\section*{Potential propagator for two coupled electronic states}

\subsection*{1. Model and conventions}

System: a model point defect in a gate oxide with two electronic states, $g$ (lower) and $e$ (upper), and one dimensionless configuration coordinate $x$. A femtosecond laser pulse of angular frequency $\omega$ couples the states. The electronic basis is diabatic, which means that the kinetic energy $T$ is the same for both states and does not couple them.

Premises on the light: the field is $\mathcal E\cos\omega t$ with a real envelope $\mathcal E$. The transition dipole $\mu$ along the field is real, and the diagonal dipoles are zero. During one time step $\tau$ the envelope is held at its midpoint value. The nuclear amplitudes then obey
\begin{equation}
\begin{aligned}
i\hbar\,\partial_t\chi_g&=(T+V_g)\chi_g-\mu\mathcal E\cos(\omega t)\,\chi_e,\\
i\hbar\,\partial_t\chi_e&=(T+V_e)\chi_e-\mu\mathcal E\cos(\omega t)\,\chi_g .
\end{aligned}
\label{lab}
\end{equation}

Rotating picture: set $\chi_g=\psi_1$ and $\chi_e=e^{-i\omega t}\psi_2$. The time derivative of the phase shifts the upper potential to $V_e-\hbar\omega$. The couplings acquire the factors
\begin{equation}
\cos(\omega t)\,e^{\pm i\omega t}=\tfrac12\left(1+e^{\pm2i\omega t}\right).
\end{equation}
The rotating-wave premise drops the terms in $e^{\pm2i\omega t}$. What remains is $i\hbar\,\partial_t\psi=(T+V)\psi$ with $\psi=(\psi_1,\psi_2)^{\mathsf T}$ and
\begin{equation}
V=\begin{pmatrix}V_g&W\\ W&V_e-\hbar\omega\end{pmatrix},\qquad W=-\tfrac12\mu\mathcal E .
\label{V}
\end{equation}

Split the diagonal into its mean and half its difference:
\begin{equation}
V_0=\tfrac12(V_g+V_e-\hbar\omega),\qquad D=\tfrac12(V_g-V_e+\hbar\omega).
\end{equation}
With the Pauli matrices
\begin{equation}
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix}
\end{equation}
and the $2\times2$ unit matrix $\mathbb 1$, this reads
\begin{equation}
V=V_0\mathbb 1+M,\qquad M=D\sigma_z+W\sigma_x,\qquad \Omega=\sqrt{D^2+W^2}.
\label{M}
\end{equation}
Here $V_0$, $D$, $W$ and $\Omega$ are energies. They may all depend on $x$.

Place in the dynamics: one symmetric split step is defined as
\begin{equation}
S(\tau)=e^{-iT\tau/2\hbar}\,e^{-iV\tau/\hbar}\,e^{-iT\tau/2\hbar}.
\end{equation}
The middle factor is the subject here. $V$ contains no derivative in $x$, so $(V^n\psi)(x)=V(x)^n\psi(x)$ for every power $n$. The exponential therefore acts at each grid point as the exponential of a $2\times2$ matrix, and the points do not mix.

\subsection*{2. Result}

With $\theta=\Omega\tau/\hbar$, at every grid point,
\begin{equation}
U\equiv e^{-iV\tau/\hbar}=e^{-iV_0\tau/\hbar}\left[\cos\theta\,\mathbb 1-i\,\frac{\sin\theta}{\Omega}\,(D\sigma_z+W\sigma_x)\right].
\label{U}
\end{equation}
At $\Omega=0$ the quotient $\sin\theta/\Omega$ takes its limit $\tau/\hbar$. If one component is empty at $x$ before the step, the fraction of the local density transferred to it is
\begin{equation}
P=\frac{W^2}{\Omega^2}\sin^2\frac{\Omega\tau}{\hbar}.
\label{P}
\end{equation}

\subsection*{3. Route A: sum the exponential series}

\textbf{Step 1: remove the mean.} $V_0\mathbb 1$ commutes with $M$. Hence
\begin{equation}
e^{-iV\tau/\hbar}=e^{-iV_0\tau/\hbar}\,e^{-iM\tau/\hbar}.
\end{equation}

\textbf{Step 2: square $M$.} Direct multiplication gives $\sigma_z^2=\sigma_x^2=\mathbb 1$ and
\begin{equation}
\sigma_z\sigma_x=\begin{pmatrix}0&1\\-1&0\end{pmatrix}=-\sigma_x\sigma_z .
\end{equation}
The cross terms in $M^2$ cancel:
\begin{equation}
M^2=D^2\mathbb 1+W^2\mathbb 1+DW(\sigma_z\sigma_x+\sigma_x\sigma_z)=\Omega^2\mathbb 1 .
\label{sq}
\end{equation}

\textbf{Step 3: all powers.} Repeated use of \eqref{sq} gives, for $k=0,1,2,\dots$,
\begin{equation}
M^{2k}=\Omega^{2k}\mathbb 1,\qquad M^{2k+1}=\Omega^{2k}M .
\end{equation}

\textbf{Step 4: sum.} The series of the matrix exponential converges absolutely in norm, so even and odd terms may be collected separately. With $(-i)^{2k}=(-1)^k$ and $(-i)^{2k+1}=-i(-1)^k$,
\begin{equation}
e^{-iM\tau/\hbar}
=\mathbb 1\sum_{k=0}^{\infty}\frac{(-1)^k\theta^{2k}}{(2k)!}
-\frac{iM}{\Omega}\sum_{k=0}^{\infty}\frac{(-1)^k\theta^{2k+1}}{(2k+1)!}.
\end{equation}
The sums are $\cos\theta$ and $\sin\theta$. Multiplication by the phase from Step 1 gives \eqref{U}. At $\Omega=0$ the odd terms reduce to the single term $-iM\tau/\hbar$, in agreement with the stated limit.

\textbf{Step 5: transfer.} Start with $\psi_2(x)=0$. The new upper amplitude is $U_{21}\psi_1$, where
\begin{equation}
U_{21}=-i\,e^{-iV_0\tau/\hbar}\,\frac{W}{\Omega}\sin\theta .
\end{equation}
For real $V_0$, $D$ and $W$ the phase has modulus one, and $|U_{21}|^2$ is \eqref{P}. Since $U_{12}=U_{21}$, the same fraction holds for the reverse transfer. The part that stays is
\begin{equation}
|U_{11}|^2=\cos^2\theta+\frac{D^2}{\Omega^2}\sin^2\theta=1-P ,
\end{equation}
so the local density is conserved.

\subsection*{4. Route B: go to the adiabatic states and back}

This route does not use \eqref{sq} or the power series of $M$. It takes $D$ and $W$ real and $\Omega>0$.

\textbf{Step 1: eigenvalues.} The characteristic equation of $V$ is
\begin{equation}
(V_0+D-\lambda)(V_0-D-\lambda)-W^2=(\lambda-V_0)^2-D^2-W^2=0 ,
\end{equation}
with roots $\lambda_\pm=V_0\pm\Omega$. These are the two adiabatic potentials in the rotating picture.

\textbf{Step 2: eigenvectors.} Define the mixing angle $\alpha$ by
\begin{equation}
D=\Omega\cos\alpha,\qquad W=\Omega\sin\alpha ,
\end{equation}
and set
\begin{equation}
u_+=\begin{pmatrix}\cos\frac{\alpha}{2}\\[2pt]\sin\frac{\alpha}{2}\end{pmatrix},\qquad
u_-=\begin{pmatrix}-\sin\frac{\alpha}{2}\\[2pt]\cos\frac{\alpha}{2}\end{pmatrix}.
\end{equation}
Check for $u_+$ with the addition theorems:
\begin{equation}
\begin{aligned}
\cos\alpha\cos\tfrac{\alpha}{2}+\sin\alpha\sin\tfrac{\alpha}{2}&=\cos\tfrac{\alpha}{2},\\
\sin\alpha\cos\tfrac{\alpha}{2}-\cos\alpha\sin\tfrac{\alpha}{2}&=\sin\tfrac{\alpha}{2}.
\end{aligned}
\end{equation}
So $Vu_+=(V_0+\Omega)u_+$. For $u_-$ the same theorems give
\begin{equation}
\begin{aligned}
-\cos\alpha\sin\tfrac{\alpha}{2}+\sin\alpha\cos\tfrac{\alpha}{2}&=\sin\tfrac{\alpha}{2},\\
-\sin\alpha\sin\tfrac{\alpha}{2}-\cos\alpha\cos\tfrac{\alpha}{2}&=-\cos\tfrac{\alpha}{2},
\end{aligned}
\end{equation}
which is $-u_-$. So $Vu_-=(V_0-\Omega)u_-$. The two vectors are orthonormal, and $R=(u_+,u_-)$ is a rotation with $R^{\mathsf T}R=\mathbb 1$.

\textbf{Step 3: propagate.} Under $V$ alone the adiabatic amplitudes $a=R^{\mathsf T}\psi$ obey $i\hbar\,\dot a_\pm=\lambda_\pm a_\pm$. Each gains a phase. Transforming back,
\begin{equation}
U=e^{-iV_0\tau/\hbar}\,R\begin{pmatrix}e^{-i\theta}&0\\0&e^{i\theta}\end{pmatrix}R^{\mathsf T}.
\label{spec}
\end{equation}

\textbf{Step 4: multiply out.} Apart from the common phase $e^{-iV_0\tau/\hbar}$, the elements are
\begin{equation}
\begin{aligned}
U_{11}&:\ \cos^2\tfrac{\alpha}{2}\,e^{-i\theta}+\sin^2\tfrac{\alpha}{2}\,e^{i\theta}=\cos\theta-i\cos\alpha\sin\theta,\\
U_{22}&:\ \sin^2\tfrac{\alpha}{2}\,e^{-i\theta}+\cos^2\tfrac{\alpha}{2}\,e^{i\theta}=\cos\theta+i\cos\alpha\sin\theta,\\
U_{12}=U_{21}&:\ \sin\tfrac{\alpha}{2}\cos\tfrac{\alpha}{2}\left(e^{-i\theta}-e^{i\theta}\right)=-i\sin\alpha\sin\theta .
\end{aligned}
\end{equation}
Insert $\cos\alpha=D/\Omega$ and $\sin\alpha=W/\Omega$. The four elements are those of \eqref{U}.

\textbf{Step 5: transfer as interference.} From $|U_{21}|^2$,
\begin{equation}
P=\sin^2\alpha\,\sin^2\theta ,
\end{equation}
which is \eqref{P}. The two adiabatic parts start in fixed proportion and acquire the relative phase $2\theta$. The transfer therefore repeats after the time $\pi\hbar/\Omega$.

\textbf{Step 6: the point $\Omega=0$.} There $V=V_0\mathbb 1$ and $U=e^{-iV_0\tau/\hbar}\mathbb 1$. This joins \eqref{U} continuously, because $M/\Omega$ has eigenvalues $\pm1$ while its factor $\sin\theta$ goes to zero.

\textbf{Consequence for a conical intersection.} Let $D$ and $W$ depend on two coordinates, and follow a closed path that winds once around $D=W=0$. Then $\alpha$ changes by $2\pi$ in magnitude, and $u_\pm$ return as $-u_\pm$. In \eqref{spec} $R$ stands twice, so the signs cancel. The diabatic propagator is single-valued on the path although these real adiabatic vectors are not.

\subsection*{5. Use at a grid point}

\textbf{Both components occupied.} Let $\rho_j=|\psi_j|^2$ before the step and $\rho_2'$ the upper density after it. Expanding $|U_{21}\psi_1+U_{22}\psi_2|^2$ gives
\begin{equation}
\begin{aligned}
\rho_2'-\rho_2={}&P(\rho_1-\rho_2)+\frac{W}{\Omega}\sin2\theta\;\mathrm{Im}(\psi_1\psi_2^*)\\
&-\frac{2WD}{\Omega^2}\sin^2\theta\;\mathrm{Re}(\psi_1\psi_2^*).
\end{aligned}
\label{cross}
\end{equation}
The last two terms carry the coherence. They vanish when one component is empty, which is the condition attached to \eqref{P}.

\textbf{Short step.} Since $|\sin\theta|\le\theta$, the transfer obeys $P\le(W\tau/\hbar)^2$. Expansion in $\theta$ gives
\begin{equation}
P=\left(\frac{W\tau}{\hbar}\right)^2\left[1-\frac{\theta^2}{3}+O(\theta^4)\right].
\end{equation}
The detuning $D$ first enters $P$ in order $\tau^4$.

\textbf{Model surfaces.} Take two displaced parabolas with the same vibrational quantum $\varepsilon$:
\begin{equation}
V_g=\tfrac12\varepsilon x^2,\qquad V_e=E_{eg}+\tfrac12\varepsilon(x-x_0)^2 .
\end{equation}
Resonance at $x=0$ requires $\hbar\omega=E_{eg}+\tfrac12\varepsilon x_0^2$. Then
\begin{equation}
D(x)=\tfrac12\varepsilon x_0x,\qquad V_0(x)=\tfrac12\varepsilon(x^2-x_0x).
\end{equation}
Assumed parameters: $\varepsilon=$ 40 meV, $x_0=$ 3, envelope $\mathcal E=$ 1 V/nm, and $\mu=q_ed$ with elementary charge $q_e$ and $d=$ 0.6 \AA, independent of $x$. They give $|W|=$ 30 meV. For a step $\tau=$ 5 fs the local values are as follows.

\begin{center}
\begin{tabular}{cccc}
$x$ & $D$ (meV) & $\theta$ & $P$\\ \hline
0 & 0 & 0.228 & 0.0510\\
1 & 60 & 0.510 & 0.0476\\
2 & 120 & 0.940 & 0.0383
\end{tabular}
\end{center}

\textbf{Packet average.} Let the potential factor act on the vibrational ground state of $V_g$, with $\rho_1=e^{-x^2}/\sqrt\pi$ and $\psi_2=0$. The transferred population is
\begin{equation}
\bar P=\int_{-\infty}^{\infty}\frac{e^{-x^2}}{\sqrt\pi}\,\frac{W^2}{\Omega(x)^2}\sin^2\frac{\Omega(x)\tau}{\hbar}\,dx ,
\end{equation}
which equals 0.0493 in this model. It lies below the value at $x=0$, since the wings of the packet are detuned.

\textbf{Two steps.} With $V$ unchanged and no kinetic factor between them, two potential steps multiply to $U(2\tau)=U(\tau)^2$. From \eqref{P},
\begin{equation}
P(2\tau)=4\cos^2\theta\;P(\tau).
\end{equation}
At $x=1$ this is 0.145, whereas adding the two probabilities would give 0.0952. With $\rho_1=1-P(\tau)$ and $\rho_2=P(\tau)$ before the second step, the first term of \eqref{cross} adds $P(\tau)[1-2P(\tau)]$. The coherence terms supply the rest of $P(2\tau)$, so the amplitudes have to be carried from step to step.

\textbf{Full transfer.} At $x=0$, where $D=0$, $P$ reaches 1 after the time $\pi\hbar/(2|W|)=$ 34.5 fs under $V$ alone.

The transferred fraction $P$ is plotted against the duration $\tau$ under $V$ alone at $x=0$, 1 and 2, with $\varepsilon=$ 40 meV, $x_0=$ 3 and $|W|=$ 30 meV held fixed. The three curves start together, but away from resonance the transfer repeats sooner and its maximum falls from 1 to 0.200 at $x=1$ and 0.0588 at $x=2$.

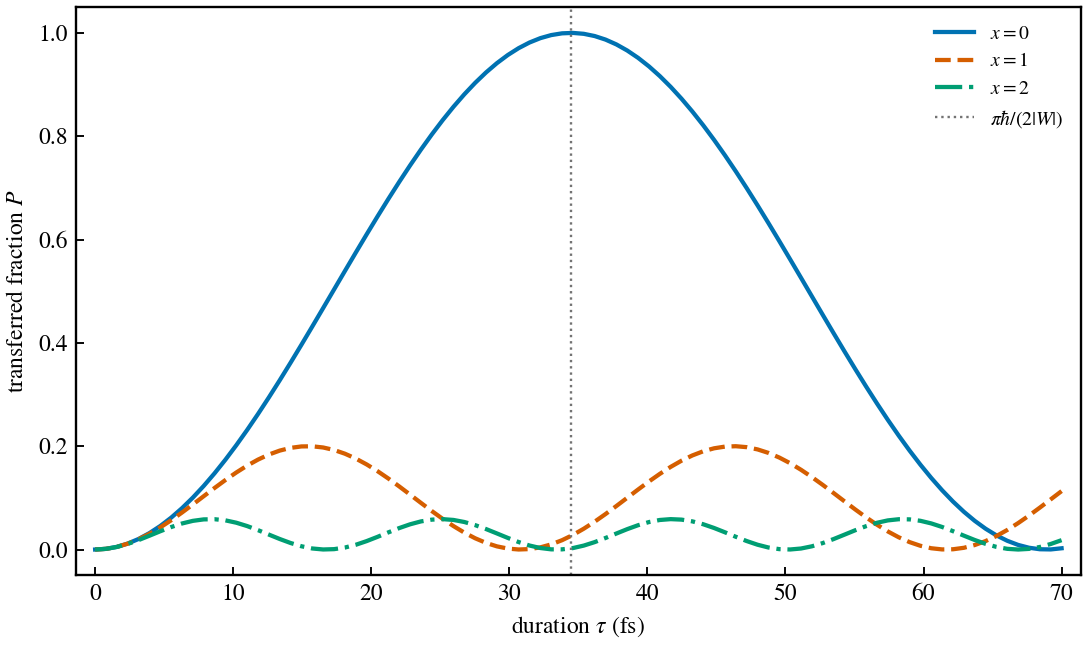

\subsection*{6. What each route assumes}

\textbf{Shared premises.}
\begin{itemize}
\item Two electronic states in a diabatic basis, with a common kinetic energy that does not couple them.
\item Zero diagonal dipoles, and the terms in $e^{\pm2i\omega t}$ dropped.
\item $V$ local in $x$ and constant during $\tau$.
\end{itemize}
The last premise matters when the envelope changes. For two values $W_a$ and $W_b$ at the same $D$,
\begin{equation}
[D\sigma_z+W_a\sigma_x,\;D\sigma_z+W_b\sigma_x]=2iD(W_b-W_a)\,\sigma_y,\quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix}.
\end{equation}
At $D=0$ the matrices commute. Successive potential factors with no kinetic factor between them then combine to one factor, with $V_0\tau$ replaced by $V_0\sum_n\tau_n$ and $W\tau$ by $\sum_nW_n\tau_n$. At $D\ne0$ with $W_a\ne W_b$ they do not commute, and the factors have to be multiplied in time order.

\textbf{Route A} assumes the algebra of $\sigma_z$ and $\sigma_x$ and the convergence of the exponential series. It needs no eigenvectors and no reality of $D$ or $W$. Formula \eqref{U} therefore also holds for complex $D$ and $W$, with either root $\Omega$, because $\cos\theta$ and $\sin\theta/\Omega$ are even in $\Omega$. Reality enters in Step 5, where the moduli are taken.

\textbf{Route B} assumes real $D$ and $W$, so that $\alpha$ is real and $R$ is orthogonal, and it treats $\Omega=0$ separately. In return it gives the adiabatic potentials and the interference reading of $P$.

\textbf{A case that separates the routes.} Put $D=iW$ with real $W\ne0$. Then
\begin{equation}
M=W\begin{pmatrix}i&1\\1&-i\end{pmatrix},\qquad M^2=0 .
\end{equation}
Both eigenvalues of $M$ are zero, but $M\ne0$, so $M$ has one independent eigenvector and cannot be diagonalised. Route B has no basis to work in. In Route A the series ends after its second term:
\begin{equation}
e^{-iM\tau/\hbar}=\mathbb 1-\frac{i\tau}{\hbar}M .
\end{equation}
This is the $\Omega\to0$ limit of the bracket in \eqref{U}.